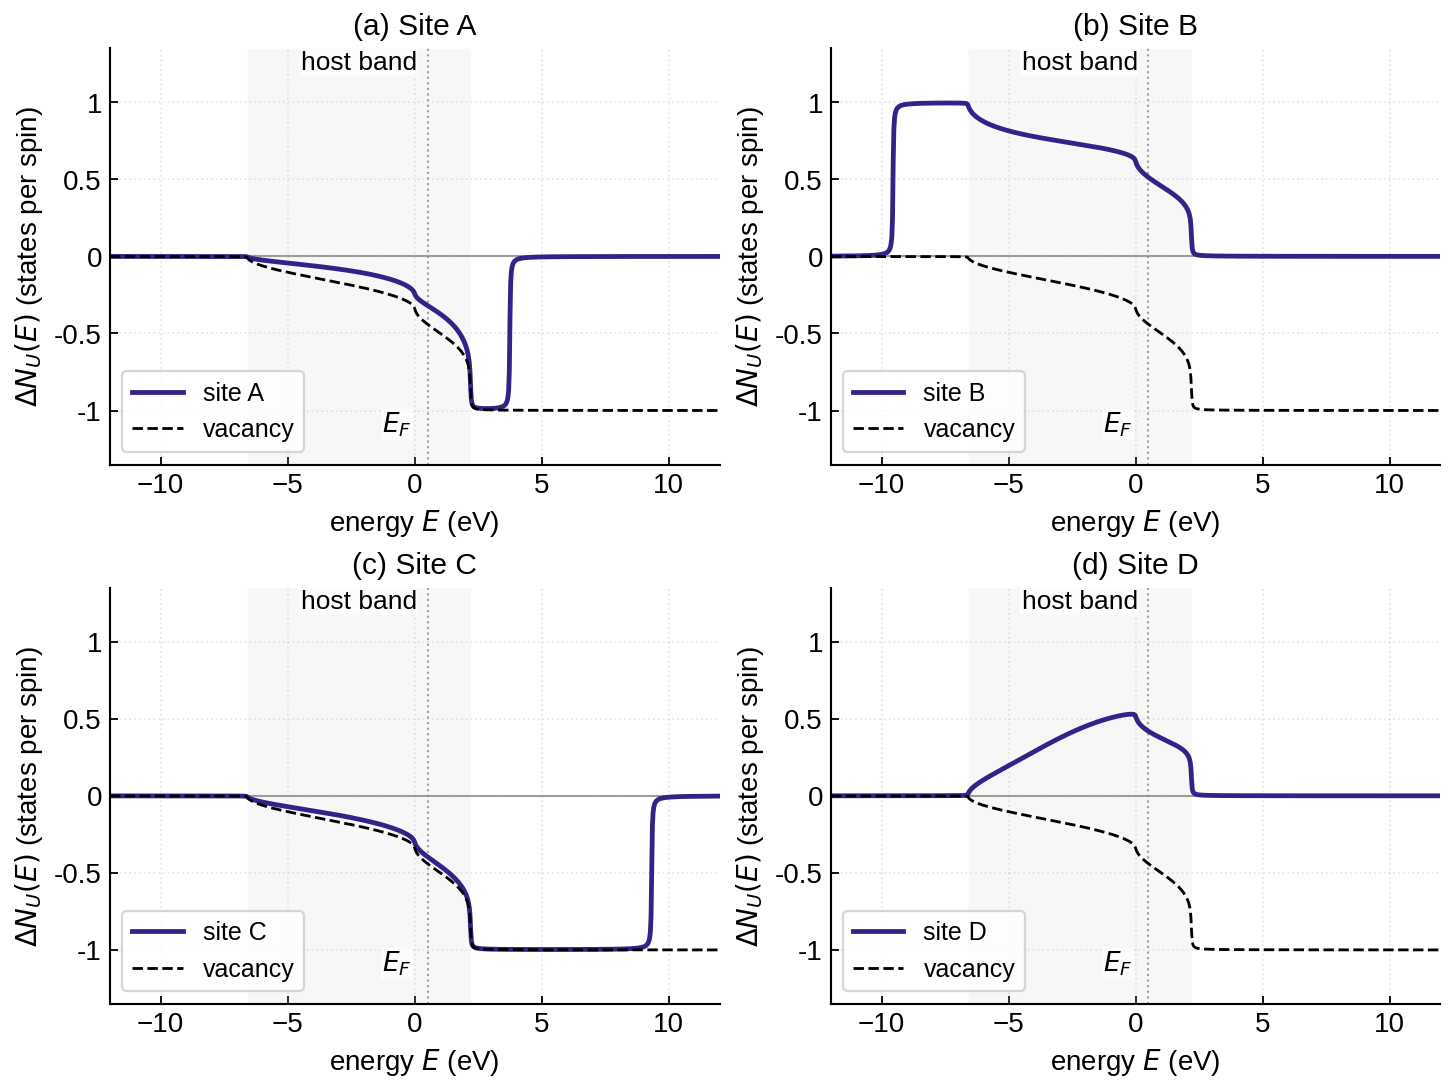

In this model crystal (face-centred cubic, one s orbital per atom), one site has had its energy changed by an unknown amount $U$. Each solid curve counts how many states below energy $E$ have been gained or lost. How large is $U$ for site C?

In panel (c), follow the solid curve to the right of the grey band. It climbs by one whole state at $E_b \approx 9.3 \pm 0.1$ eV. That is a single level, held mainly on the altered site.

The level doesn't sit exactly at $U$. Electrons can hop to 12 neighbours, whose orbitals lie at energy 0, and this coupling pushes the level up by about $12t^2/E_b$, where $t$ is the hopping strength. The grey band gives $t$: for this lattice its width is $16t$. Read off its two edges, subtract, divide by 16, and you should find $t \approx 0.55$ eV. Then

$$U \approx E_b - \frac{12t^2}{E_b} \approx 9.3 - \frac{3.63}{9.3} \approx 8.9\ \text{eV}.$$

Reading the step contributes about $\pm 0.1$ eV; the band edges add much less. Hopping among the neighbours themselves, left out here, changes the result by about another 0.1 eV. So $U = 8.9 \pm 0.2$ eV.